# Host-isotope fine structure of a local mode: solution key

## Problem

A point defect in a harmonic host has a local mode of angular frequency $\omega_0$ and degeneracy $g$ when every host atom is the lightest isotope.

**(a)** Find the first-order shifts when host atom $i$ is heavier by $\Delta M_i$.

**(b)** Apply the result to a vector-like triplet ($T_2$) at a tetrahedral site whose four neighbours are drawn from two isotopes.

**(c)** Apply it to the non-degenerate antisymmetric stretch of bond-centred oxygen in silicon, with neighbour pairs drawn from $^{28}$Si, $^{29}$Si and $^{30}$Si.

Solve (a) to (c) by two methods, evaluate (c) for a model unit, and state what each method assumes.

## Conventions

$K$ is the real symmetric force-constant matrix and $M_0$ the diagonal mass matrix of the reference crystal. Write $z=\omega^2$ and $z_0=\omega_0^2$. The reference modes obey

$$K u_\alpha = z_0 M_0 u_\alpha,\qquad u_\alpha^T M_0 u_\beta=\delta_{\alpha\beta},\qquad \alpha,\beta=1,\dots,g .$$

Thus $\sum_i M_i|u_{i\alpha}|^2=1$, summed over all atoms including the defect, and $|u|^2$ is an inverse mass. The matrix $\Delta M$ is diagonal with entries $\Delta M_i\ge 0$. $K$ is the same for all isotopes.

In (b), the heavy isotope has excess mass $\mu$ and fraction $f$, and $n$ is the number of heavy neighbours. Unit vectors $\mathbf n_i$ point to the neighbours along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. In (b) and (c), isotopic changes beyond the nearest neighbours are left out of the model.

**Result to be shown.** The relative shifts are

$$\frac{\Delta\omega_k}{\omega_0}=-\frac12 w_k,\qquad w_k=\text{eigenvalues of } W_{\alpha\beta}=\sum_i \Delta M_i\,\mathbf u_{i\alpha}\cdot\mathbf u_{i\beta}. \tag{1}$$

For $g=1$ this is $\Delta\omega/\omega_0=-\tfrac12\sum_i\Delta M_i|\mathbf u_i|^2$.

## Method 1: degenerate perturbation theory

### (a) Shift formula

The perturbed mode $v$ satisfies

$$\left[K-z(M_0+\Delta M)\right]v=0 .$$

Expand it in the reference modes: $v=\sum_\alpha c_\alpha u_\alpha+r$, where $r$ contains the modes $u_s$ with $z_s\neq z_0$. Projection on such a mode gives

$$(z_s-z)\,c_s=z\,u_s^T\Delta M\,v ,$$

so $r$ is of first order in $\Delta M$. Projection on $u_\beta$ gives

$$(z_0-z)c_\beta=z\sum_\alpha W_{\beta\alpha}c_\alpha+z\,u_\beta^T\Delta M\,r .$$

The last term is of second order. On the right, $z$ may be replaced by $z_0$ at the same order. Hence $z-z_0=-z_0w_k$. Since $z-z_0=2\omega_0\Delta\omega$ to first order, equation (1) follows.

### (b) Tetrahedral triplet

Choose the triplet basis to transform as $x,y,z$. A mode with polarisation $\mathbf e$, $|\mathbf e|=1$, displaces neighbour $i$ by $U_i\mathbf e$. The matrix $U_i$ commutes with the $C_{3v}$ operations that leave neighbour $i$ in place, so

$$U_i=p\,\mathbf n_i\mathbf n_i^T+q\,(1-\mathbf n_i\mathbf n_i^T).$$

Here $p$ is the amplitude along the bond and $q$ the amplitude across it. With $s=p^2-q^2$,

$$W=\mu\sum_{i\ \text{heavy}}\left(q^2\,1+s\,\mathbf n_i\mathbf n_i^T\right).$$

The sums are diagonalised as follows.

- For $n=1$, $\mathbf n\mathbf n^T$ has eigenvalues $1,0,0$.
- For $n=2$, $\mathbf n_i\cdot\mathbf n_j=-1/3$. The two projectors add to a matrix with eigenvalues $1\pm 1/3$ and $0$.
- For $n=4$, $\sum_i\mathbf n_i\mathbf n_i^T=\tfrac43\,1$.
- For $n=3$, subtracting the projector of the light neighbour from $\tfrac43\,1$ leaves eigenvalues $1/3,4/3,4/3$.

| $n$ | Symmetry | Probability | $w/\mu$ (degeneracy) | Components |
|---|---|---|---|---|
| 0 | $T_d$ | $(1-f)^4$ | $0$ (3) | 1 |
| 1 | $C_{3v}$ | $4f(1-f)^3$ | $p^2$ (1); $q^2$ (2) | 2 |
| 2 | $C_{2v}$ | $6f^2(1-f)^2$ | $(4p^2+2q^2)/3$; $(2p^2+4q^2)/3$; $2q^2$ (1 each) | 3 |
| 3 | $C_{3v}$ | $4f^3(1-f)$ | $(p^2+8q^2)/3$ (1); $(4p^2+5q^2)/3$ (2) | 2 |
| 4 | $T_d$ | $f^4$ | $4(p^2+2q^2)/3$ (3) | 1 |

The probabilities are binomial because the four sites are occupied independently. There are $1+2+3+2+1=9$ components. Their positions are nine different linear forms in $p^2$ and $q^2$, so lines coincide only at special values of these two amplitudes. For example, $p^2=q^2$ leaves five positions.

### (c) Oxygen between two silicon atoms

Inversion through the oxygen site exchanges the two neighbours, so both have the same $|\mathbf u|^2=A$. With $g=1$, equation (1) becomes

$$\frac{\Delta\omega}{\omega_0}=-\frac A2(\Delta M_1+\Delta M_2). \tag{2}$$

Three isotopes form six unordered pairs. Their total excess masses are 0, 1, 2, 3 and 4 mass units, because $^{28}$Si–$^{30}$Si and $^{29}$Si–$^{29}$Si have the same sum. First order therefore gives five lines.

To obtain $A$, take a free linear unit Si–O–Si with masses $M,m,M$ and a spring $k$ in each bond. In the antisymmetric stretch both silicon atoms move by $u_S$ along the axis and oxygen moves by $u_O$. Zero total momentum gives $u_S=-m\,u_O/(2M)$. The normalisation $m u_O^2+2M u_S^2=1$ then gives

$$A=u_S^2=\frac{m}{2M(2M+m)}. \tag{3}$$

## Method 2: Green function on the substituted sites

### (a) Shift formula

Define $G(z)=(K-zM_0)^{-1}$. For $z$ away from the reference frequencies, the perturbed equation is $v=zG\,\Delta M\,v$. Only the substituted sites enter the right-hand side. Let $D$ be the positive diagonal matrix $\Delta M$ restricted to those sites, and let $y=D^{1/2}v$ there. Then

$$y=zD^{1/2}G\,D^{1/2}y .$$

Near $z_0$ the Green function is a pole plus a regular part $R(z)$:

$$G(z)=\frac{\sum_\alpha u_\alpha u_\alpha^T}{z_0-z}+R(z).$$

Let $B$ be the matrix with columns $D^{1/2}u_\alpha$, restricted to the substituted sites. Then

$$\left(1-zD^{1/2}RD^{1/2}\right)y=\frac{z}{z_0-z}\,BB^Ty .$$

For small $D$ the bracket on the left can be inverted. Put $c=B^Ty$, which is non-zero because $c=0$ would force $y=0$. Multiplication by $B^T$ after the inversion gives

$$(z_0-z)\,c=z\,B^T\left(1-zD^{1/2}RD^{1/2}\right)^{-1}B\,c. \tag{4}$$

The correction from $R$ is of second order in $D$. The first-order equation is $(z_0-z)c=z_0B^TB\,c$, and the elements of $B^TB$ are $\sum_i\Delta M_i\mathbf u_{i\alpha}\cdot\mathbf u_{i\beta}$. This is equation (1). A mode at rest on every substituted site has $B\mathbf e=0$ and stays at $z_0$, in agreement with $w=0$.

### (b) Tetrahedral triplet

Here the symmetry of each cluster fixes the polarisations, and no matrix has to be diagonalised. $B^TB$ commutes with the operations of the cluster. Under $C_{3v}$ the triplet splits as $A_1+E$; under $C_{2v}$ it splits as $A_1+B_1+B_2$. No representation occurs twice, so each symmetry-adapted $\mathbf e$ is an eigenvector, with

$$w=|B\mathbf e|^2=\mu\sum_{i\ \text{heavy}}|U_i\mathbf e|^2 .$$

The displacement of a neighbour has a part $p(\mathbf n_i\cdot\mathbf e)$ along its bond and a part $q$ times the transverse component of $\mathbf e$. Therefore

$$|U_i\mathbf e|^2=q^2+(p^2-q^2)(\mathbf n_i\cdot\mathbf e)^2 .$$

What remains is to insert direction cosines.

- **$n=1$.** Along the heavy bond the squared cosine is 1, so $w=\mu p^2$. Across it the squared cosine is 0, so $w=\mu q^2$ twice.
- **$n=2$.** Let the heavy neighbours lie along $(1,1,1)$ and $(-1,-1,1)$. For $\mathbf e$ along $(1,1,0)$, $(0,0,1)$ and $(1,-1,0)$ the squared cosine at each heavy neighbour is $2/3$, $1/3$ and $0$. Doubling the contributions gives $w/\mu=(4p^2+2q^2)/3$, $(2p^2+4q^2)/3$ and $2q^2$.
- **$n=3$.** Along the light bond each heavy neighbour has squared cosine $1/9$, so $w/\mu=(p^2+8q^2)/3$. Across it the squared cosines sum to $4/3$, so $w/\mu=(4p^2+5q^2)/3$ twice.
- **$n=4$.** The squared cosines sum to $4/3$ for every $\mathbf e$, so $w/\mu=4(p^2+2q^2)/3$ three times.
- **$n=0$.** There is no substituted site and no shift.

Each of the four sites is heavy with probability $f$, and $\binom4n$ placements have $n$ heavy sites. The cluster weights are thus $\binom4n f^n(1-f)^{4-n}$. Positions, weights and the count of nine agree with Method 1.

### (c) Oxygen between two silicon atoms

For a single mode $B$ is one column, and $B^TB=\Delta M_1|\mathbf u_1|^2+\Delta M_2|\mathbf u_2|^2$. Inversion makes the two amplitudes equal in magnitude, which gives equation (2) and the same five mass sums.

The amplitude now follows from the response to a force. Apply a unit force to one silicon atom of the free unit. Half of this force drives the motion in which both silicon atoms have the same displacement $x$ and oxygen has displacement $y_O$:

$$(k-zM)x-k\,y_O=\tfrac12,\qquad (2k-zm)y_O-2k\,x=0 .$$

Eliminating $y_O$ gives

$$x=\frac{zm-2k}{2zMm\,(z_0-z)},\qquad z_0=k\left(\frac1M+\frac2m\right).$$

The other half drives opposite motion of the silicon atoms with oxygen at rest. Its pole is at $k/M$ and does not contribute at $z_0$. The coefficient of $1/(z_0-z)$ at $z_0$ is

$$A=\frac{z_0m-2k}{2z_0Mm}=\frac{m}{2M(2M+m)},$$

which is equation (3).

## Evaluation for the silicon–oxygen model

The given masses are 28, 29 and 30 amu for silicon and 16 amu for oxygen. The model uses an assumed reference wavenumber of 1100 cm$^{-1}$ and assumed isotope fractions $f_{28}=$ 0.92, $f_{29}=$ 0.05 and $f_{30}=$ 0.03.

Equation (3) gives $A=$ 0.00397 amu$^{-1}$. Each added mass unit shifts the line by -2.18 cm$^{-1}$ to first order.

The unit can also be solved without expansion. In terms of the two bond extensions its dynamical matrix is

$$k\begin{pmatrix}1/M_1+1/m&-1/m\\-1/m&1/M_2+1/m\end{pmatrix},$$

and its upper eigenvalue is

$$\omega^2=\frac k2\left[\frac1{M_1}+\frac1{M_2}+\frac2m+\sqrt{\left(\frac1{M_1}-\frac1{M_2}\right)^2+\frac4{m^2}}\,\right]. \tag{5}$$

The spring constant $k$ is fixed by the reference wavenumber and cancels from the relative shifts.

| Pair | Probability (%) | First-order shift (cm$^{-1}$) | Shift from (5) (cm$^{-1}$) |
|---|---|---|---|
| 28–28 | 84.64 | 0 | 0 |
| 28–29 | 9.20 | -2.18 | -2.10 |
| 28–30 | 5.52 | -4.37 | -4.04 |
| 29–29 | 0.25 | -4.37 | -4.22 |
| 29–30 | 0.30 | -6.55 | -6.19 |
| 30–30 | 0.09 | -8.73 | -8.18 |

The 28–30 and 29–29 lines coincide to first order. In (5), at fixed $M_1+M_2$, unequal masses increase both $1/M_1+1/M_2$ and the square root. The 28–30 line therefore lies higher, by 0.18 cm$^{-1}$ in this model.

The first-order shift (2) is compared with the shift from (5) as the total excess mass varies continuously, either shared equally by the two neighbours or placed on one of them, for a reference wavenumber of 1100 cm$^{-1}$, a reference silicon mass of 28 amu and an oxygen mass of 16 amu. First order overestimates the downward shift increasingly as mass is added, and more so when all of it is on one neighbour. At the marked excess mass the two curves from (5) give the separate 29–29 and 28–30 lines, which the first-order line merges.

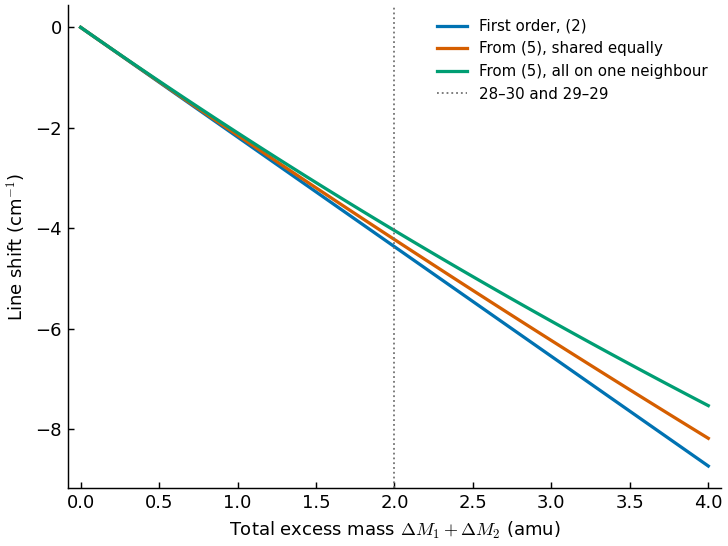

## What the lines identify

Let the mode carry the same dipole strength in every cluster.

**Number of neighbours.** For a non-degenerate mode with $N$ equivalent silicon neighbours, the line with one $^{29}$Si has strength $Nf_{29}/f_{28}$ relative to the all-$^{28}$Si line. The bond-centred site has $N=2$ and a model ratio of 0.109.

**Amplitude.** Equation (2) gives $A=-2\Delta\omega/(\omega_0\Delta M)$ from the satellite with one heavier neighbour. For the tetrahedral triplet, the two $n=1$ lines give $p^2$ and $q^2$. Averaged over the equivalent cluster orientations, each polarisation carries one third of the cluster strength. The weaker $n=1$ line is thus the $p^2$ line and the stronger one, with twice its strength, is the $q^2$ line.

**Sublattice.** Consider a binary tetrahedral compound with two isotopes on one sublattice and a single isotope on the other. A substitutional defect has the nine-component pattern if its neighbours belong to the mixed sublattice. If they belong to the other one, all nearest-neighbour $\Delta M_i$ vanish and the pattern is absent. The pattern thus places the defect on the single-isotope sublattice.

## What each route assumes

**Both routes** assume harmonic motion, isotope-independent force constants, and a local mode separated in frequency from all other modes. Parts (b) and (c) add the stated site symmetry, independent isotope occupation and substitution on nearest neighbours alone. Equation (3) also assumes the free linear unit.

**Method 1** assumes that the reference modes form a complete set and that $z_s-z_0$ stays finite as $\Delta M\to0$, so that the admixture $r$ is of first order. It does not use the sign of $\Delta M_i$.

**Method 2** assumes that $R(z)$ is regular near $z_0$ and that $D$ is small enough for the bracket in (4) to be inverted. The real square root $D^{1/2}$ requires $\Delta M_i>0$ on the substituted sites, which the choice of the lightest isotope as reference ensures.